# Does a one-second overvoltage burn-in make the surviving tunnel barriers more reliable?

I am planning a screen for a magnetic memory whose cells are tunnel junctions. Each barrier gets an overvoltage for one second, which is meant to age it as much as a month of use. Cells that break down are rejected and the survivors go into service.

The breakdown times follow a Weibull distribution with shape $\beta$ and scale $\eta$. What is the probability that a survivor fails during a further time $t$ of use? For which $\beta$ is it lower than for a cell that was never screened? I would like to see every step, including what "equivalent to a month" means and how the answer carries over to a whole chip.

---

## Answer

**Short version.** Let $t_b$ be the time of use to which the screen is equivalent. A survivor fails during further use $t$ with probability

$$P_b(t)=1-\exp\left\{-\frac{(t+t_b)^\beta-t_b^\beta}{\eta^\beta}\right\}.$$

For every $t>0$ and $t_b>0$, this is lower than the value for an unscreened cell if and only if $\beta<1$. At $\beta=1$ the screen changes nothing for the survivors, and for $\beta>1$ it makes them worse.

### 1. Premises and conventions

**Age.** Every barrier has an age $\tau$, which starts at zero and grows while the barrier is biased. The barrier breaks down when its age reaches a threshold $\Theta$. This threshold is fixed for each cell and varies at random from cell to cell.

**Unit of age.** Use means a periodic write pattern, and times of use are counted in whole periods. Age is scaled so that an operating time $t$ of this pattern adds exactly $t$ to the age. Thus $\Theta$ is the lifetime of an unscreened cell in use.

**Weibull distribution.** With $\beta>0$ and $\eta>0$, the probability that the threshold exceeds $\tau$ is

$$S(\tau)=P(\Theta>\tau)=\exp\left[-\left(\frac{\tau}{\eta}\right)^\beta\right],\qquad \tau\ge 0.$$

**Screen.** The screen adds age and does nothing else to a barrier. Every cell that breaks down in it is rejected, and every other cell is kept.

**Voltage.** $V$ denotes the magnitude of the voltage across the barrier, and both polarities age it equally. Per unit of biased time, the age grows at the rate

$$g(V)=g_u\,e^{\gamma(V-V_u)},$$

where $V_u$ is the write voltage in use and $\gamma>0$ is the voltage acceleration coefficient. Without bias the age stands still.

### 2. What "equivalent to a month" means

In use, the barrier is biased at $V_u$ for a fraction $D$ of the operating time. An operating time $t$ therefore adds the age $g_uDt$. By the choice of unit this equals $t$, so

$$g_u=\frac1D .$$

The screen holds the barrier at $V_s$ without interruption for a time $t_s$. It adds the age

$$t_b=g(V_s)\,t_s=\frac{t_s}{D}\,e^{\gamma(V_s-V_u)} .$$

This is the equivalent stress time. Taking the logarithm gives the overvoltage that a chosen $t_b$ requires:

$$V_s-V_u=\frac1\gamma\ln\frac{D\,t_b}{t_s}.$$

The duty factor $D$ appears because the screen is continuous while the write pattern is not.

The same premises fix the distribution of breakdown times at constant voltage. A barrier held at $V$ breaks down at the time $T=\Theta/g(V)$, so

$$P(T>t')=P\big(\Theta>g(V)t'\big)=\exp\left[-\left(\frac{t'}{\eta/g(V)}\right)^\beta\right].$$

This is again a Weibull distribution. Its scale is $\eta/g(V)$ and its shape is still $\beta$. Overvoltage compresses the time axis and leaves the shape alone.

### 3. Failure probability of a survivor

A cell passes the screen if $\Theta>t_b$. It passes the screen and also survives the further use $t$ if $\Theta>t_b+t$. The second event is contained in the first, so the definition of conditional probability gives

$$P(\Theta>t_b+t\mid\Theta>t_b)=\frac{P(\Theta>t_b+t)}{P(\Theta>t_b)}=\frac{S(t_b+t)}{S(t_b)} .$$

Inserting the Weibull form,

$$\frac{S(t_b+t)}{S(t_b)}=\exp\left[-\frac{(t+t_b)^\beta}{\eta^\beta}+\frac{t_b^\beta}{\eta^\beta}\right].$$

The failure probability is one minus this expression:

$$P_b(t)=1-e^{-H_b},\qquad H_b=\frac{(t+t_b)^\beta-t_b^\beta}{\eta^\beta}.$$

For $t_b=0$ it reduces to the value for an unscreened cell,

$$P_0(t)=1-e^{-H_0},\qquad H_0=\left(\frac t\eta\right)^\beta .$$

### 4. The criterion

The function $1-e^{-H}$ increases strictly with $H$. Hence $P_b<P_0$ holds exactly when $H_b<H_0$, and it suffices to find the sign of

$$\eta^\beta(H_b-H_0)=(t+t_b)^\beta-t_b^\beta-t^\beta .$$

Two elementary integrals turn this into a form whose sign is visible:

$$(t+t_b)^\beta-t_b^\beta=\int_0^t\beta(s+t_b)^{\beta-1}ds,\qquad t^\beta=\int_0^t\beta s^{\beta-1}ds .$$

The second integral converges at $s=0$ because $\beta>0$. Subtracting,

$$\eta^\beta(H_b-H_0)=\beta\int_0^t\left[(s+t_b)^{\beta-1}-s^{\beta-1}\right]ds .$$

For $s>0$ and $t_b>0$ we have $s+t_b>s$. Three cases follow.

- **$\beta<1$:** the power $\beta-1$ is negative, so the bracket is negative for every $s>0$. Then $H_b<H_0$ and $P_b<P_0$.
- **$\beta=1$:** the bracket vanishes, so $P_b=P_0$.
- **$\beta>1$:** the power is positive and so is the bracket. Then $P_b>P_0$.

The cases cover all $\beta>0$, which proves "if and only if". Neither $t$, $t_b$ nor $\eta$ enters the criterion.

The integrand has a direct meaning. The failure rate of a cell that has survived to age $\tau$ is

$$h(\tau)=-\frac{d}{d\tau}\ln S(\tau)=\frac{\beta\,\tau^{\beta-1}}{\eta^\beta}.$$

It falls with age for $\beta<1$, which is the case of early failures. The screen moves the start of service to a later age, where the rate is lower. For $\beta>1$, which is wear-out, the same shift moves the cell towards a higher rate.

### 5. Is a longer screen better?

Differentiate with respect to the equivalent stress time:

$$\frac{\partial H_b}{\partial t_b}=\frac{\beta}{\eta^\beta}\left[(t+t_b)^{\beta-1}-t_b^{\beta-1}\right].$$

For $\beta<1$ this is negative at every $t_b>0$, so each extension of the screen improves the survivors further. Moreover, $h$ is largest at the start of the interval from $t_b$ to $t_b+t$, which gives

$$H_b\le t\,h(t_b)=\frac{\beta\,t\,t_b^{\beta-1}}{\eta^\beta}\longrightarrow0\qquad(t_b\to\infty).$$

The price is the fraction of cells lost in the screen,

$$P_{\rm loss}=1-S(t_b)=1-\exp\left[-\left(\frac{t_b}{\eta}\right)^\beta\right],$$

which tends to one in the same limit.

### 6. How much does the screen gain?

Write $x=t_b/t$ and divide the two exponents:

$$r=\frac{H_b}{H_0}=(1+x)^\beta-x^\beta .$$

Since $e^{-H_0}=1-P_0$, the scale $\eta$ can be eliminated:

$$P_b=1-(1-P_0)^r .$$

For fixed $r$ and $P_0\to0$, the ratio $P_b/P_0$ tends to $r$. So $r$ is the factor by which the screen multiplies a small failure probability.

Consider a short screen, $x\to0$, with $\beta<1$. The derivative of $y^\beta$ is at most $\beta$ for $y\ge1$, so $0\le(1+x)^\beta-1\le\beta x$. Therefore

$$\frac{1-r}{x^\beta}=1-\frac{(1+x)^\beta-1}{x^\beta}\longrightarrow1 ,$$

because the last fraction is at most $\beta x^{1-\beta}$. The gain $1-r$ starts as $x^\beta$, with an infinite slope at $x=0$. The first part of the screen is the most productive.

The curves for $\beta<1$ fall most steeply at the start of the screen, while those for $\beta>1$ rise from the same point $r=1$. Each curve shows $r$ against the time ratio $x=t_b/t$ at a fixed shape $\beta$. The level line for $\beta=1$ separates the shapes for which the screen helps the survivors from those for which it harms them.

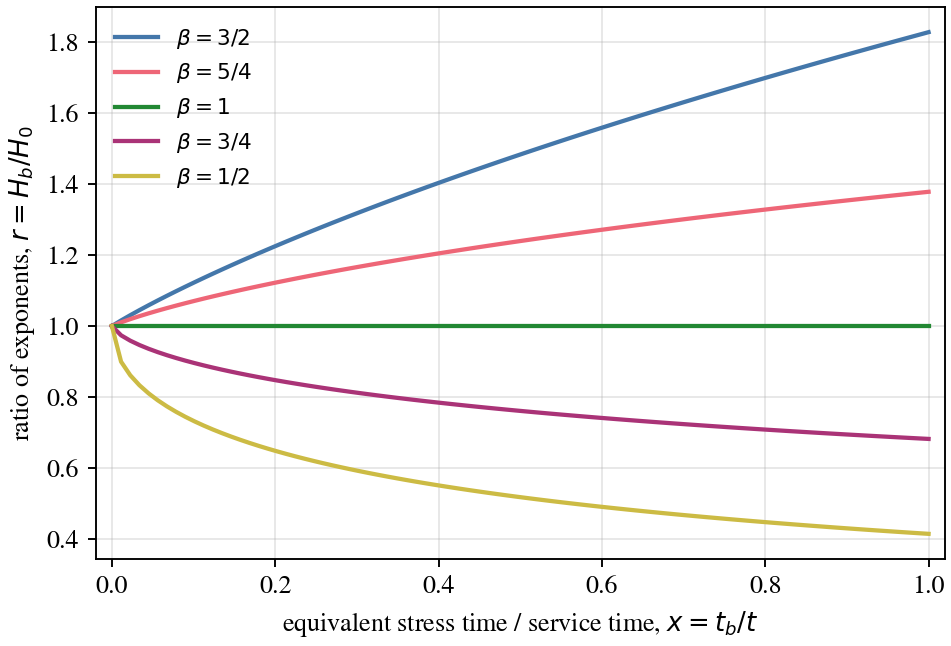

For $\beta=1/2$ the relation can be inverted. From $\sqrt{1+x}=r+\sqrt x$, squaring gives $1=r^2+2r\sqrt x$, and hence

$$x=\left(\frac{1-r^2}{2r}\right)^2,\qquad 0<r\le1 .$$

Halving the exponent, $r=1/2$, thus takes $x=9/16$: the screen must be equivalent to $9/16$ of the service time.

### 7. Count failures per surviving cell

The criterion concerns cells that enter service. Dividing by all cells that were manufactured gives a different quantity, the fraction that fails in service:

$$S(t_b)\,P_b=S(t_b)-S(t_b+t).$$

At $\beta=1$ this equals $e^{-t_b/\eta}P_0$, which is less than $P_0$ although each survivor is exactly as likely to fail as an unscreened cell. The decrease comes from having fewer cells in service. It does not show that the survivors have improved.

### 8. From the cell to the chip

Let a chip have $N$ cells with independent thresholds and the same $\beta$ and $\eta$. It has no repair, so it fails when its first cell fails. Survival probabilities of independent cells multiply. For an unscreened chip, and for a chip that passed the screen with all its cells intact,

$$P_0^{\rm chip}=1-(1-P_0)^N,\qquad P_b^{\rm chip}=1-(1-P_0)^{Nr}.$$

Since $0<1-P_0<1$, the second is smaller exactly when $r<1$, that is, when $\beta<1$. The criterion is the same for the chip. The probability of losing a chip in the screen follows from $(t_b/\eta)^\beta=x^\beta H_0$:

$$P_{\rm loss}^{\rm chip}=1-(1-P_0)^{Nx^\beta}.$$

### 9. Reading $\beta$ from the screen itself

Section 2 showed that overvoltage preserves the shape. Let $S_1$ and $S_2$ be the survival probabilities of a cell after times $t_1<t_2$ at the same constant overvoltage. Then $\ln S_2/\ln S_1=(t_2/t_1)^\beta$, so

$$\beta=\frac{\ln(\ln S_2/\ln S_1)}{\ln(t_2/t_1)} .$$

The screen helps the survivors exactly when $\ln S_2/\ln S_1<t_2/t_1$. Neither $\gamma$ nor $\eta$ is needed for this decision.

### 10. Illustration: one second for a month

Take a model chip with $N$ = 10⁶ cells. The screen lasts $t_s$ = 1 s and is to be equivalent to a month of 30 days. The service time is a year of 365 days, each of 86400 s. The assumed parameters are:

- duty factor $D$ = 10⁻³,
- write voltage $V_u$ = 0.5 V,
- acceleration coefficient $\gamma$ = 20 per volt,
- failure probability of an unscreened cell in the year, $P_0$ = 10⁻⁷,
- Weibull shape for early failures, $\beta$ = 0.5.

**Voltage.** The equivalent stress time is $t_b$ = 2.59 × 10⁶ s. The formula of section 2 gives an overvoltage $V_s-V_u$ = 0.393 V, so the screen runs at $V_s$ = 0.893 V.

**Reliability.** The time ratio is $x$ = 0.0822. An unscreened chip fails during the year with probability 9.52 %. The table gives the results for the early-failure shape and, for comparison, for $\beta=1$ and an assumed wear-out shape of 2. All rows share the same $P_0$, so each has its own $\eta$.

| $\beta$ | $r$ | Chip lost in the screen (%) | Screened chip fails in the year (%) |
|---|---|---|---|
| 0.5 | 0.754 | 2.83 | 7.26 |
| 1 | 1 | 0.819 | 9.52 |
| 2 | 1.16 | 0.0675 | 11.0 |

With early failures, the one-second screen lowers the yearly failure probability of a chip from 9.52 % to 7.26 %, at the price of rejecting 2.83 % of the chips. With the wear-out shape, the same screen raises it to 11.0 %.

**A stronger target.** To halve the exponent at $\beta=1/2$, the screen must be equivalent to $9/16$ of the year. With the duration kept at 1 s, this takes a further 0.0962 V across the model barrier.